# Accumulated read noise of a phase-change memory cell

## Problem

A model phase-change cell is programmed at time zero and read from $t$ to $t+T_r$, with $t>T_r$. Its mean conductance $G$ is constant. The relative fluctuation $g=\delta G/G$ has zero mean and the one-sided spectral density

$$\frac{S_G(f)}{G^2}=\frac{Q^2}{f},$$

so that the variance of $g$ in a frequency band is the integral of this density over the band. The constant $Q$ is dimensionless and is assumed to be 0.01.

The read is described by a **band rule**: it counts the components between $1/(t+T_r)$ and $1/(2T_r)$. Slower components are assigned to the programmed value, and faster ones are taken as averaged out. The relative noise $\sigma$ is the root-mean-square value of the counted part of $g$.

The read lasts $T_r=$ 10 ms and starts one day after programming, at $t_d=$ 86400 s.

1. Derive $\sigma(t)$ for the continuous spectrum.
2. Construct a model with two cosine modes that gives the same $\sigma$ exactly at chosen times, including $t_d$.
3. Evaluate the model and compare it with the general statement.
4. Bound the difference at the times in between.
5. Replace the sharp upper band edge by a true average over $T_r$ and find the change in $\sigma$.

## Solution

### 1. General statement

Integration over the band gives

$$\sigma^2=\int_{1/(t+T_r)}^{1/(2T_r)}\frac{Q^2}{f}\,df=Q^2\ln\rho,\qquad \rho=\frac{t+T_r}{2T_r},$$

and therefore

$$\boxed{\;\sigma(t)=Q\sqrt{\ln\frac{t+T_r}{2T_r}}\;}$$

The condition $t>T_r$ makes $\rho>1$, so the logarithm is positive. The variance grows logarithmically with $t+T_r$, and the noise grows as the square root of that logarithm.

### 2. Two-mode model

A logarithm gives equal steps for equal ratios of its argument. One mode can supply one step; showing two equal steps takes two modes.

Let $\rho_d$ be the value of $\rho$ at $t_d$, and set $r=\sqrt{\rho_d}$. The band at $t_d$ is divided into two bins with the same frequency ratio $r$:

$$\frac{r^{-k}}{2T_r}\le f\le\frac{r^{-(k-1)}}{2T_r},\qquad k=1,2.$$

Each bin holds the same variance,

$$\int_{\text{bin }k}\frac{Q^2}{f}\,df=Q^2\ln r .$$

Each bin is now replaced by one cosine at its geometric centre:

$$g(t)=A\cos(2\pi f_1t+\varphi_1)+A\cos(2\pi f_2t+\varphi_2),\qquad f_k=\frac{r^{-(k-1/2)}}{2T_r}.$$

The phases are independent and uniformly distributed over $2\pi$. Each squared cosine then has the mean $1/2$. The cross term has zero mean, because it is the product of two independent cosines with zero mean. One mode thus contributes $A^2/2$, and matching this to the bin variance fixes

$$A=Q\sqrt{2\ln r}.$$

The band rule counts mode $k$ when $f_k\ge 1/(t+T_r)$. Consider the times

$$t_n=2T_r\,r^n-T_r,\qquad n=0,1,2,$$

for which $\rho=r^n$. The lower band edge is then $r^{-n}/(2T_r)$, which is the lower edge of bin $n$ for $n=1,2$. Exactly $n$ modes are counted, so

$$\sigma_n^2=n\,\frac{A^2}{2}=n\,Q^2\ln r=Q^2\ln r^n=Q^2\ln\frac{t_n+T_r}{2T_r}.$$

This is the general statement, without approximation, at the three times $t_n$. The case $n=0$ is the limiting time $t=T_r$, where the band has zero width.

### 3. Numbers

For the one-day read, $\rho_d=$ 4.32 × 10⁶ and $r=$ 2080. The mode frequencies are $f_1=$ 1.10 Hz and $f_2=$ 5.28 × 10⁻⁴ Hz, and the common amplitude is $A=$ 0.0391.

| Modes counted $n$ | $t_n$ (s) | $\rho$ | $\sigma$, two-mode model (%) | $\sigma$, general statement (%) |
|---|---|---|---|---|
| 0 | 0.0100 | 1 | 0 | 0 |
| 1 | 41.6 | 2080 | 2.76 | 2.76 |
| 2 | 86400 | 4.32 × 10⁶ | 3.91 | 3.91 |

The relative noise one day after programming is **3.91 %** for the assumed $Q$. From $t_1$ to $t_2$ the variance doubles, and the noise rises by the factor $\sqrt2$.

### 4. Times in between

Write $y=\ln\rho/\ln r$, with $0\le y\le2$. Mode $k$ is counted when $y\ge k-1/2$, so the number of counted modes is $\lfloor y+1/2\rfloor$. The two variances are

$$\sigma_{\text{model}}^2=Q^2\ln r\,\lfloor y+\tfrac12\rfloor,\qquad \sigma^2=Q^2\ln r\;y .$$

Rounding to the nearest integer changes $y$ by at most $1/2$. Hence

$$\left|\sigma_{\text{model}}^2-\sigma^2\right|\le\tfrac12Q^2\ln r .$$

The bound is reached, for example, at $y=3/2$, where the second mode enters. This happens at $t=$ 1900 s. There the model noise jumps from 2.76 % to 3.91 %, while the general statement gives 3.39 %.

The figure compares the two-mode model with the general statement as the start of the read $t$ varies, with $T_r=$ 10 ms and $Q=$ 0.01 held fixed. The model noise lies below the continuous curve just before each jump and above it just after. The two agree at the marked times $t_1$ and $t_2=t_d$.

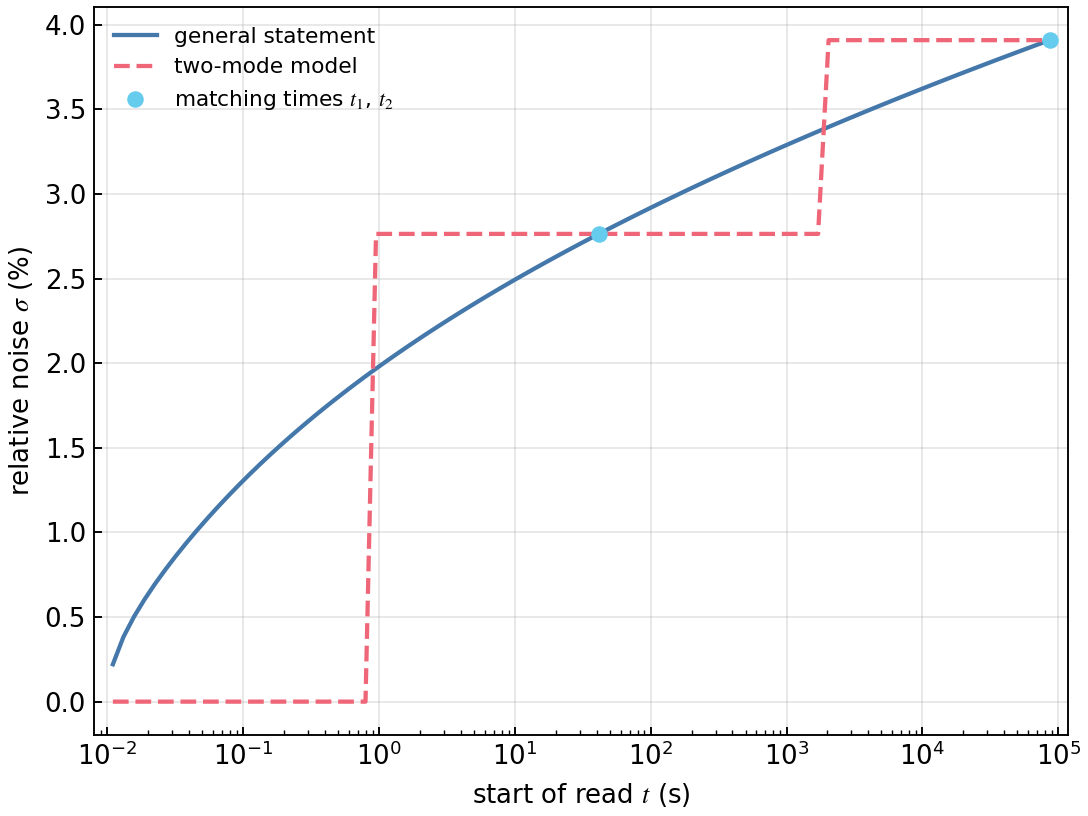

With $N$ modes in place of two, the bin ratio is $\rho_d^{1/N}$, and the same argument gives

$$\left|\sigma_{\text{model}}^2-\sigma^2\right|\le\frac{Q^2\ln\rho_d}{2N}.$$

The right-hand side tends to zero as $N\to\infty$. The steps therefore converge to the continuous logarithm at every time from $T_r$ to $t_d$.

### 5. True average over the read time

Averaging a cosine of frequency $f$ over a window of length $T_r$ multiplies its amplitude by $\sin(\pi fT_r)/(\pi fT_r)$. The lower band edge is kept, and this factor replaces the sharp upper edge. With $u=\pi fT_r$ and $x=\pi T_r/(t+T_r)=\pi/(2\rho)$, the variance for the continuous spectrum becomes

$$\sigma_{\text{av}}^2=Q^2\int_x^\infty\frac{\sin^2u}{u^3}\,du .$$

Two integrations by parts give

$$\sigma_{\text{av}}^2=Q^2\left[\frac{\sin^2x}{2x^2}+\frac{\sin2x}{2x}-\operatorname{Ci}(2x)\right],\qquad \operatorname{Ci}(z)=-\int_z^\infty\frac{\cos v}{v}\,dv .$$

For small $z$, $\operatorname{Ci}(z)=\gamma+\ln z+O(z^2)$, where $\gamma$ is Euler's constant. Since $2x=\pi/\rho$, the result for large $\rho$ is

$$\sigma_{\text{av}}^2=Q^2\left[\ln\rho-\left(\ln\pi+\gamma-\tfrac32\right)\right]+O(Q^2/\rho^2).$$

The constant in round brackets equals 0.222. The true average thus keeps the coefficient of the logarithm and shifts the variance by a constant. After one day it gives $\sigma_{\text{av}}=$ 3.88 %, which is lower than the band-rule value by 0.73 % of that value.